Void pinning of a copper bond boundary: one void, one cell, one coordinate

1. The result

After hybrid bonding, a grain boundary can lie in the plane where two copper pads met. Let spherical voids of radius r have their centres in that plane, and let f be the fraction of the plane covered by their equatorial discs. The boundary has energy γ per unit area. A driving pressure P is the free energy released per unit volume of copper that the boundary sweeps.

For the cell model of section 2, a simple rule has two parts:

The voids hold the boundary at every pressure up to fγ/r.
A boundary driven by P = 2γ/R breaks away only if R < 2r/f.

The length R expresses the pressure. For a spherical grain of radius R, the boundary energy is 4πR²γ and the volume is 4πR³/3. The ratio of their derivatives with respect to R is 8πRγ/(4πR²) = 2γ/R. A small R therefore means a strong drive.

The model has one void and one coordinate. It gives the exact limits

P* = fγ/[r√(1 − f)] and R* = 2r√(1 − f)/f.

The boundary breaks away when R < R*. Since R* < 2r/f for every f between 0 and 1, the "only if" in the rule holds in the cell model throughout this range.

2. The model

Place one void on the axis of a cylindrical cell of radius b. The void covers the fraction f = r²/b² of the cell's cross-section. The premises are:

a) The boundary energy γ is the same for all boundary orientations.
b) The void is a fixed sphere, and its surface energy is the same against both grains.
c) The pressure P is uniform and pushes the boundary upward.
d) The boundary is axisymmetric and is free to slide along the cell wall.

Premise (b) means that moving the boundary over the void changes no void surface energy. What changes is the area of the boundary and the volume it has swept.

Let ρ be the distance from the axis and z(ρ) the height of the boundary above the bond plane. The boundary touches the void along a circle at latitude θ above the equator. This circle has radius ρc = r cos θ and height r sin θ. The latitude θ is the single coordinate of the model. Let ψ(ρ) be the angle by which the boundary rises outward, so that tan ψ = dz/dρ.

The setting is a copper bond with voids of radius r = 5 nm covering 2 percent of the plane. The cell radius is b = r/√f = 35.4 nm, and the void density is f/(πr²) = 2.55 × 10¹⁰ per cm². For pressures and energies, γ = 0.6 J/m² is assumed. The threshold R* does not contain γ.

3. The shape of the boundary at fixed latitude

The quantity to minimise is G = γA − PV, where A is the boundary area and V is the volume of copper swept above the bond plane. At fixed θ, the part of G that depends on the shape is

∫ 2πρ [γ√(1 + z′²) − Pz] dρ, from ρc to b.

The Euler–Lagrange equation is

d(γρ sin ψ)/dρ = −Pρ.

The free end at the wall requires ψ(b) = 0. Integration from ρ to b gives

sin ψ(ρ) = P(b² − ρ²)/(2γρ).

This is also the vertical force balance on the part of the boundary between ρ and b: the line tension 2πργ sin ψ carries the load Pπ(b² − ρ²). The integrand is convex in z and z′, so this solution is a minimum among axisymmetric height profiles with the given contact circle. It exists when sin ψ < 1 at the contact.

4. The energy as a function of one coordinate

The area is

A = ∫ 2πρ dρ/cos ψ.

The swept volume excludes the part of the void outside the contact circle and above the bond plane:

V = ∫ 2πρz dρ − (2π/3)r³ sin³θ.

Both integrals run from ρc to b. Integration by parts gives

∫ 2πρz dρ = π(b² − ρc²)r sin θ + ∫ π(b² − ρ²) tan ψ dρ.

By the shape equation, Pπ(b² − ρ²) = 2πγρ sin ψ. The two integrals in G then combine through 1/cos ψ − sin²ψ/cos ψ = cos ψ. The result is

G(θ) = 2πγ ∫ ρ cos ψ dρ − Pπ(b² − ρc²)r sin θ + (2π/3)Pr³ sin³θ.

Now differentiate with respect to θ, using dρc/dθ = −r sin θ. Changing the lower limit of the integral gives 2πγρc r sin θ cos ψc, where ψc is the angle at the contact. The second term gives −Pπ(b² − ρc²)r cos θ − 2πPr³ sin²θ cos θ. The third gives +2πPr³ sin²θ cos θ, which cancels the last part of the second. With the shape equation at the contact,

dG/dθ = 2πγr² cos θ sin(θ − ψc).

For 0 < θ < π/2, equilibrium therefore requires ψc = θ. The boundary then points along the radius of the sphere, so it meets the void surface at a right angle.

5. The exact pinning pressure

Set ψc = θ in the shape equation at ρ = r cos θ:

P(b² − r² cos²θ) = 2γr cos θ sin θ = γr sin 2θ.

With b² = r²/f and t = tan θ, this becomes

P = (γ/r) · 2ft/(t² + 1 − f).

The inequality (t − √(1 − f))² ≥ 0 gives t² + 1 − f ≥ 2t√(1 − f). Hence

P ≤ P* = fγ/[r√(1 − f)],

with equality at tan θ = √(1 − f).

For the copper bond setting, the contact circle at the limit is at latitude 44.71 degrees. With the assumed γ, the limiting pressure is P* = 2.424 MPa. The rule's value fγ/r is 2.400 MPa.

Below P*, write η = P/P*. The equilibrium equation is quadratic in t and has the two solutions

tan θ = √(1 − f) · [1 ∓ √(1 − η²)]/η.

Between them, θ > ψc and G rises with θ. Outside them, θ < ψc and G falls. The lower latitude is therefore a minimum of G, where the boundary is held. The upper latitude is a maximum, the top of the barrier to breakaway.

At η = 1 the two solutions merge. For η > 1 no latitude satisfies the force balance, and the energy slope drives the contact circle up the void. This is breakaway in the model.

6. The threshold in terms of R

Put P = 2γ/R into P > P*. The energy γ cancels:

R < R* = 2r√(1 − f)/f.

For the setting, R* = 495.0 nm, while the rule gives 2r/f = 500.0 nm. Three drives show how the two compare.

R = 800 nm. This exceeds both thresholds. The boundary is held with its contact circle at latitude 18.9 degrees.

R = 497 nm. This lies below 2r/f but above R*. The boundary is still held, at latitude 42.1 degrees. Meeting the condition R < 2r/f is thus not enough for breakaway in this cell.

R = 300 nm. This lies below both thresholds. No equilibrium exists, and the boundary breaks away.

The gap between the thresholds has a closed form:

2r/f − R* = (2r/f)[1 − √(1 − f)] = 2r/[1 + √(1 − f)].

It lies between r and 2r for 0 < f < 1, and it approaches r as f goes to zero. In the setting it is 5.03 nm.

The plot below shows both thresholds against the covered fraction f, with the void radius fixed at r = 5 nm. In the cell model the boundary breaks away below the lower curve; between the curves it is still held, although R < 2r/f. On the logarithmic scale the curves nearly coincide at small coverage and separate as f grows.

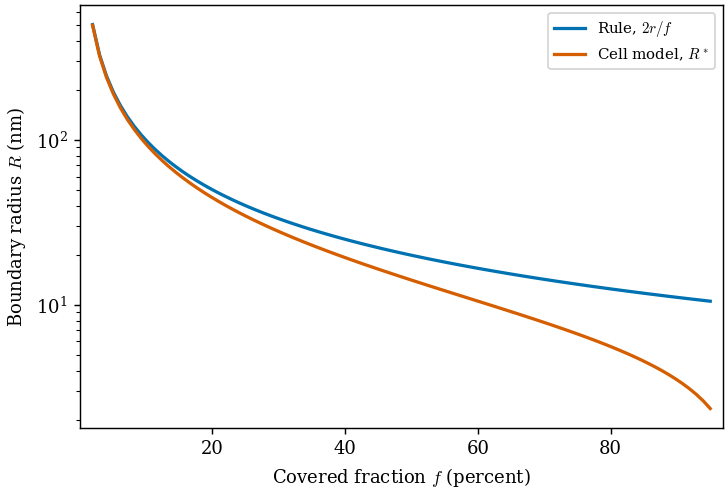

7. Where the rule comes from

The same contact condition gives the rule by a shorter count. A contact circle of length 2πr cos θ carries the tension γ, whose vertical component is γ sin θ. One void therefore exerts the force

F = 2πr cos θ · γ sin θ = πrγ sin 2θ.

Its largest value is πrγ, at θ = π/4. There are f/(πr²) voids per unit area. Their largest combined force per unit area of the whole plane is

[f/(πr²)] · πrγ = fγ/r.

This count loads the whole plane with the pressure P. In the cell, the pressure acts on the boundary alone, and no boundary exists inside the contact circle. The loaded area is smaller by the factor 1 − f cos²θ. The same void can then balance a larger pressure, and the best latitude moves from tan θ = 1 to tan θ = √(1 − f). Together these changes produce the factor 1/√(1 − f) in P*.

The ratio of the exact threshold to the rule is R*/(2r/f) = √(1 − f), which tends to 1 as f tends to zero. For the same void radius and larger coverages:

f = 10 percent: the rule gives 100 nm, the cell 94.9 nm.
f = 30 percent: the rule gives 33.3 nm, the cell 27.9 nm.

8. The barrier at half the limiting pressure

Take η = 1/2. The held state then has tan θ = (2 − √3)√(1 − f), and the barrier top has tan θ = (2 + √3)√(1 − f). For the setting, these latitudes are 14.9 and 74.9 degrees.

The barrier is the difference in G between them:

ΔG = 2πγr² ∫ cos θ sin(θ − ψc) dθ,

taken from the lower latitude to the upper. With the assumed γ it is 123 eV per void. At an anneal temperature of 600 K, chosen for this exercise, that is 2390 times kBT. The model boundary at half load thus faces a barrier of more than a thousand kBT. The barrier falls to zero as P approaches P*, because the two latitudes merge.

9. Two worked problems

Problem 1. The voids coarsen from radius 5 nm to radius 10 nm while their total volume stays fixed. Does the boundary with R = 800 nm remain held?

Solution. The void volume per unit area of the bond plane is

[f/(πr²)] · (4πr³/3) = 4fr/3.

At fixed volume, the product fr is constant. The new coverage is 1 percent. The new threshold is R* = 1990 nm. The boundary's R is now smaller than the threshold, so the boundary breaks away. In the rule, f ∝ 1/r makes 2r/f proportional to r²: doubling the void radius at fixed void volume multiplies the rule's threshold by four.

Problem 2. What coverage by voids of radius 5 nm brings the boundary with R = 300 nm exactly to its breakaway limit?

Solution. Set R = R* and define a = 2r/R. Then f = a√(1 − f), and squaring gives

f² + a²f − a² = 0.

The positive root is

f = [a√(a² + 4) − a²]/2.

This gives f = 3.28 percent. The rule gives f = a = 3.33 percent. At this void radius, any larger coverage below complete coverage holds the boundary, because R* falls as f rises.

10. Using the result

To apply the cell model to equal, fixed spherical voids in a bond plane:

1. Find the void radius r and the covered fraction f. If the quoted void size is a diameter, halve it first. At fixed f, this also halves both thresholds.
2. Express the driving pressure as R = 2γ/P.
3. If R ≥ 2r/f, the boundary has a held state within the cell model.
4. If R < 2r/f, compare R with R* = 2r√(1 − f)/f. Within the cell model, the boundary breaks away when R < R* and has a held state when R > R*.

Step 3 holds for every f between 0 and 1, since R* is smaller than 2r/f. Steps 3 and 4 both use premises (a) to (d) and the cylindrical cell.